\section*{Exchange energy of the electron gas with a Yukawa interaction}

\subsection*{Question}

I can derive the Hartree--Fock exchange energy per electron of the uniform electron gas with the bare Coulomb interaction, $-3e^2k_F/(4\pi)$. Now I replace the interaction by
\begin{equation}
v(r)=\frac{e^2\,e^{-\lambda r}}{r},\qquad \lambda>0 .
\label{eq:v}
\end{equation}
My attempt produces an arctangent and a logarithm of $a=\lambda/(2k_F)$, but I lose track of the factors. What is the closed form, how does it behave for small and for large $a$, and what does it give for a metal line if $\lambda$ is the Thomas--Fermi screening wavevector?

\subsection*{Answer}

The result is
\begin{equation}
\varepsilon_x=-\frac{3e^2k_F}{4\pi}\,F(a),\qquad a=\frac{\lambda}{2k_F},
\label{eq:result}
\end{equation}
\begin{equation}
F(a)=1-\frac{8a}{3}\left[\arctan\frac1a+\frac a4-\frac a4\,(a^2+3)\ln\!\left(1+\frac1{a^2}\right)\right],
\label{eq:F}
\end{equation}
with $F\to1-4\pi a/3$ to first order at small $a$ and $F\to1/(9a^2)$ at large $a$. The derivation follows.

\subsubsection*{1. Premises and conventions}

\begin{itemize}
\item The symbol $e^2$ stands for $q_e^2/(4\pi\epsilon_0)$ in SI units, where $q_e$ is the elementary charge.
\item There are $N$ electrons in a cubic box of volume $V$ with periodic boundary conditions, and $n=N/V$. The interaction is summed over the periodic images of the box. At the end $V\to\infty$ at fixed $n$.
\item The state is a single Slater determinant at zero temperature. For each of the two spin directions, all plane waves $V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ with $|\mathbf k|<k_F$ are filled.
\item The exchange energy $E_x$ is the exchange part of the expectation value of the pair interaction in this state, and $\varepsilon_x=E_x/N$.
\end{itemize}

Counting the filled states relates $k_F$ to the density:
\begin{equation}
n=2\,\frac{1}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2}.
\label{eq:n}
\end{equation}

\subsubsection*{2. Exchange energy as a sum over pairs of states}

For a determinant of orthonormal orbitals $\alpha,\beta,\dots$ the Slater--Condon rules give
\begin{equation}
\Big\langle\sum_{i<j}v(\mathbf r_i-\mathbf r_j)\Big\rangle
=\frac12\sum_{\alpha\beta}\Big(\langle\alpha\beta|v|\alpha\beta\rangle-\langle\alpha\beta|v|\beta\alpha\rangle\Big).
\end{equation}
The second term is the exchange part. Take $\alpha=(\mathbf k,\sigma)$ and $\beta=(\mathbf k',\sigma')$. The interaction does not act on spin, so the spin overlaps give $\delta_{\sigma\sigma'}$, and
\begin{equation}
\langle\alpha\beta|v|\beta\alpha\rangle
=\frac{\delta_{\sigma\sigma'}}{V^2}\iint d^3r_1\,d^3r_2\;v(\mathbf r_1-\mathbf r_2)\,
e^{-i(\mathbf k-\mathbf k')\cdot(\mathbf r_1-\mathbf r_2)}
=\frac{\delta_{\sigma\sigma'}}{V}\,\tilde v(\mathbf k-\mathbf k').
\end{equation}
One position integral gives a factor $V$. In the other, the sum over periodic images extends the integral of $v$ from the box to all space, because $e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}=1$ for every lattice vector $\mathbf R$ of the periodic boxes. Hence $\tilde v$ is the ordinary Fourier transform of \eqref{eq:v}. Integrating over the angles first,
\begin{equation}
\tilde v(q)=\frac{4\pi e^2}{q}\int_0^\infty e^{-\lambda r}\sin(qr)\,dr
=\frac{4\pi e^2}{q^2+\lambda^2}.
\label{eq:vq}
\end{equation}
The two spin directions contribute equally, so
\begin{equation}
E_x=-\frac1V\sum_{|\mathbf k|<k_F}\ \sum_{|\mathbf k'|<k_F}\tilde v(\mathbf k-\mathbf k').
\label{eq:sum}
\end{equation}

For $\lambda>0$ the function $\tilde v$ is bounded and continuous. As $V\to\infty$ each sum therefore becomes $V/(2\pi)^3$ times an integral:
\begin{equation}
\frac{E_x}{V}=-\frac{1}{(2\pi)^6}\int_{|\mathbf k|<k_F}\!d^3k\int_{|\mathbf k'|<k_F}\!d^3k'\;\tilde v(\mathbf k-\mathbf k').
\label{eq:double}
\end{equation}

\subsubsection*{3. Reduction to one integral}

The integrand depends on $\mathbf q=\mathbf k'-\mathbf k$. At fixed $\mathbf q$, the integral over $\mathbf k$ counts the points for which both $|\mathbf k|<k_F$ and $|\mathbf k+\mathbf q|<k_F$. This is the common volume $\Omega(q)$ of two spheres of radius $k_F$ whose centres are a distance $q$ apart. For $q<2k_F$ the common region consists of two equal caps, each of which extends from the midplane at distance $q/2$ from its sphere's centre to that sphere's surface. Slicing the caps into discs gives
\begin{align}
\Omega(q)&=2\pi\int_{q/2}^{k_F}(k_F^2-z^2)\,dz
=2\pi\left(\frac{2k_F^3}{3}-\frac{k_F^2q}{2}+\frac{q^3}{24}\right)\nonumber\\
&=\frac{4\pi k_F^3}{3}\,f(x),\qquad x=\frac{q}{2k_F},\qquad
f(x)=1-\frac{3x}{2}+\frac{x^3}{2}.
\label{eq:omega}
\end{align}
For $q\ge2k_F$ the common volume is zero. By \eqref{eq:n} the prefactor is $4\pi k_F^3/3=4\pi^3n$. Dividing \eqref{eq:double} by $n$ and inserting \eqref{eq:vq},
\begin{align}
\varepsilon_x&=-\frac{4\pi^3}{(2\pi)^6}\int_0^{2k_F}4\pi q^2\,dq\;\frac{4\pi e^2}{q^2+\lambda^2}\,f\!\left(\frac{q}{2k_F}\right)\nonumber\\
&=-\frac{e^2}{\pi}\int_0^{2k_F}\frac{q^2}{q^2+\lambda^2}\,f\!\left(\frac{q}{2k_F}\right)dq .
\end{align}
With $q=2k_Fx$ and $\lambda=2k_Fa$ this becomes
\begin{equation}
\varepsilon_x=-\frac{2e^2k_F}{\pi}\,J(a),\qquad
J(a)=\int_0^1\frac{x^2}{x^2+a^2}\,f(x)\,dx .
\label{eq:J}
\end{equation}

\subsubsection*{4. The closed form}

Write $x^2/(x^2+a^2)=1-a^2/(x^2+a^2)$. The first part gives
\begin{equation}
\int_0^1f(x)\,dx=1-\frac34+\frac18=\frac38 .
\end{equation}
The second part needs three elementary integrals. With $L=\ln(1+1/a^2)$,
\begin{align}
\int_0^1\frac{dx}{x^2+a^2}&=\frac1a\arctan\frac1a,\\
\int_0^1\frac{x\,dx}{x^2+a^2}&=\frac L2,\\
\int_0^1\frac{x^3\,dx}{x^2+a^2}&=\int_0^1x\,dx-a^2\int_0^1\frac{x\,dx}{x^2+a^2}=\frac12-\frac{a^2L}{2}.
\end{align}
Their coefficients in $f$ are $1$, $-3/2$ and $1/2$. Therefore
\begin{align}
J(a)&=\frac38-a^2\left[\frac1a\arctan\frac1a-\frac{3L}{4}+\frac14-\frac{a^2L}{4}\right]\nonumber\\
&=\frac38-a\left[\arctan\frac1a+\frac a4-\frac a4\,(a^2+3)L\right].
\end{align}
Set $F=8J/3$. The prefactor in \eqref{eq:J} turns into $-(2e^2k_F/\pi)(3/8)=-3e^2k_F/(4\pi)$, and the bracket turns into \eqref{eq:F}. This proves \eqref{eq:result}.

The sign and the trend with screening can be read from \eqref{eq:J}. The polynomial factorises as
\begin{equation}
f(x)=\tfrac12(1-x)^2(2+x),
\end{equation}
which is positive for $0<x<1$. The other factor, $x^2/(x^2+a^2)$, is positive and decreases as $a$ grows. Hence $F$ is positive and strictly decreasing, and $0<F(a)<1$ for every $a>0$. Screening at fixed density reduces the magnitude of the exchange energy and leaves it negative.

\subsubsection*{5. Weak screening}

For small $a$ use
\begin{equation}
\arctan\frac1a=\frac\pi2-a+O(a^3),\qquad L=-2\ln a+O(a^2).
\end{equation}
The square bracket in \eqref{eq:F} becomes
\begin{equation}
\frac\pi2-\frac{3a}{4}+\frac{3a}{2}\ln a+O(a^3|\ln a|),
\end{equation}
so that
\begin{equation}
F(a)=1-\frac{4\pi a}{3}-4a^2\ln a+2a^2+O(a^4|\ln a|).
\label{eq:small}
\end{equation}
The limit $a\to0$ recovers the Coulomb value. Since $a=\lambda/(2k_F)$, the linear term gives
\begin{equation}
\varepsilon_x=-\frac{3e^2k_F}{4\pi}+\frac{e^2\lambda}{2}+\dots
\label{eq:shift}
\end{equation}
The first correction does not depend on the density at fixed $\lambda$. Section 7 derives it a second time.

\subsubsection*{6. Strong screening}

For $0<x<1$ put $t=x^2/a^2$. Since $t-t^2<t/(1+t)<t$ for $t>0$,
\begin{equation}
\frac{x^2}{a^2}-\frac{x^4}{a^4}<\frac{x^2}{x^2+a^2}<\frac{x^2}{a^2}.
\end{equation}
Multiply by $f(x)>0$ and integrate. The moments needed are
\begin{equation}
\int_0^1x^2f\,dx=\frac13-\frac38+\frac1{12}=\frac1{24},\qquad
\int_0^1x^4f\,dx=\frac15-\frac14+\frac1{16}=\frac1{80}.
\end{equation}
With $F=8J/3$ this yields bounds that hold for every $a>0$:
\begin{equation}
\frac{1}{9a^2}-\frac{1}{30a^4}<F(a)<\frac1{9a^2}.
\label{eq:bounds}
\end{equation}
They prove $F\to1/(9a^2)$ as $a\to\infty$. Inserting this limit in \eqref{eq:result},
\begin{equation}
\varepsilon_x\to-\frac{e^2k_F^3}{3\pi\lambda^2}=-\frac{n}{4}\,\frac{4\pi e^2}{\lambda^2}=-\frac{n\,\tilde v(0)}{4}.
\label{eq:contact}
\end{equation}

\subsubsection*{7. The same energy in real space}

A second route sums over the states before integrating over positions. For one spin direction define
\begin{equation}
\rho(r)=\int_{|\mathbf k|<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}
=\frac{1}{2\pi^2}\int_0^{k_F}k^2\,\frac{\sin kr}{kr}\,dk
=\frac{k_F^3}{2\pi^2}\,\frac{j_1(y)}{y},
\end{equation}
where $y=k_Fr$ and $j_1(y)=(\sin y-y\cos y)/y^2$. Inserting $\tilde v$ as an integral over $\mathbf r$ in \eqref{eq:double} and doing both wavevector integrals gives
\begin{equation}
\varepsilon_x=-\frac1n\int d^3r\;v(r)\,\rho(r)^2 .
\label{eq:real}
\end{equation}
With \eqref{eq:v} and \eqref{eq:n} this is $-(3e^2k_F/4\pi)F$ with
\begin{equation}
F(a)=4\int_0^\infty e^{-2ay}\,\frac{j_1(y)^2}{y}\,dy .
\label{eq:Freal}
\end{equation}

Both limits follow from \eqref{eq:real}. Parseval's theorem gives
\begin{equation}
\int\rho^2\,d^3r=\int_{|\mathbf k|<k_F}\frac{d^3k}{(2\pi)^3}=\frac n2 .
\end{equation}
For weak screening, $(e^{-\lambda r}-1)/(\lambda r)$ tends to $-1$ at each $r$ and never exceeds $1$ in magnitude. Since $\rho^2$ is integrable, dominated convergence allows the limit under the integral. The change of $\varepsilon_x$ to first order in $\lambda$ is thus $-(1/n)(-e^2\lambda)(n/2)=e^2\lambda/2$, as in \eqref{eq:shift}. For strong screening, the weight of $v$ concentrates at $r=0$, where $\rho(0)=n/2$. Then \eqref{eq:real} tends to $-(1/n)(n/2)^2\tilde v(0)=-n\tilde v(0)/4$, as in \eqref{eq:contact}.

\subsubsection*{8. The Thomas--Fermi value of $\lambda$}

Place a fixed test electron at the origin of a gas of electrons of mass $m$, with a uniform neutralising background. Let $U(r)$ be the total potential energy of an electron in the resulting field. The Thomas--Fermi premises are that the gas responds locally and that the response is linear in $U$. A constant electrochemical potential then requires the local Fermi energy to change by $-U$, so the density changes by
\begin{equation}
\delta n=-\frac{dn}{dE_F}\,U .
\end{equation}
From \eqref{eq:n} and $E_F=\hbar^2k_F^2/(2m)$,
\begin{equation}
\frac{dn}{dE_F}=\frac{k_F^2/\pi^2}{\hbar^2k_F/m}=\frac{mk_F}{\pi^2\hbar^2}.
\label{eq:dos}
\end{equation}
Away from the test electron, Poisson's equation for the potential energy of an electron reads $\nabla^2U=-4\pi e^2\,\delta n$. Hence
\begin{equation}
\nabla^2U=\lambda^2U,\qquad
\lambda^2=4\pi e^2\,\frac{dn}{dE_F}=\frac{4k_F}{\pi a_0},\qquad a_0=\frac{\hbar^2}{me^2}.
\label{eq:TF}
\end{equation}
For a spherical solution $(rU)''=\lambda^2\,rU$. The solution that decays at large $r$ and approaches $e^2/r$ at the test electron is $U=e^2e^{-\lambda r}/r$. The model takes this $U$ as the pair interaction \eqref{eq:v}. Its screening parameter is
\begin{equation}
a=\frac{\lambda}{2k_F}=\frac{1}{\sqrt{\pi a_0k_F}} .
\label{eq:aTF}
\end{equation}
A denser gas has a smaller $a$, and by section 4 a larger $F$.

\subsubsection*{9. Numbers for a model metal line}

Treat the conduction electrons of a metal line as a uniform gas at zero temperature, with the free-electron mass and an assumed density $n=180\ \mathrm{nm}^{-3}$. The values below belong to this model.

\begin{itemize}
\item Equation \eqref{eq:n} gives $k_F=17.5\ \mathrm{nm}^{-1}$.
\item Equation \eqref{eq:TF} gives $\lambda=20.5\ \mathrm{nm}^{-1}$, and \eqref{eq:aTF} gives $a=0.587$.
\item Equation \eqref{eq:F} gives $F(a)=0.188$.
\item The bare Coulomb interaction would give $-3e^2k_F/(4\pi)=-6.00$ eV per electron.
\end{itemize}

At this $a$ neither limiting form replaces the closed form. The linear form $1-4\pi a/3$ equals $-1.46$, which has the wrong sign, and $1/(9a^2)$ equals $0.323$, which lies above $F$ as \eqref{eq:bounds} requires. The full expression gives the exchange energy per electron with Thomas--Fermi screening:
\begin{equation}
\varepsilon_x=-1.13\ \mathrm{eV}.
\end{equation}

The closed form $F(a)$ is compared with its two limits, the bare Coulomb value 1 and the strong-screening form $1/(9a^2)$, as $a$ varies. It stays below both and approaches the first at small $a$ and the second at large $a$. The vertical line marks $a=0.587$ for the model metal line with $n=180\ \mathrm{nm}^{-3}$, where $F$ is still well below both limits.

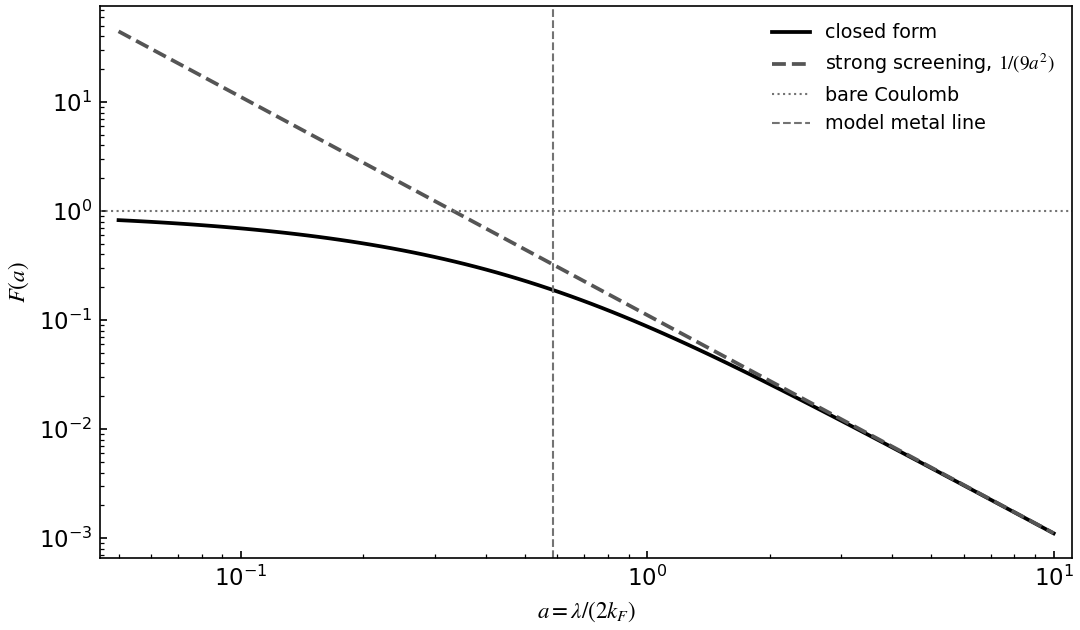

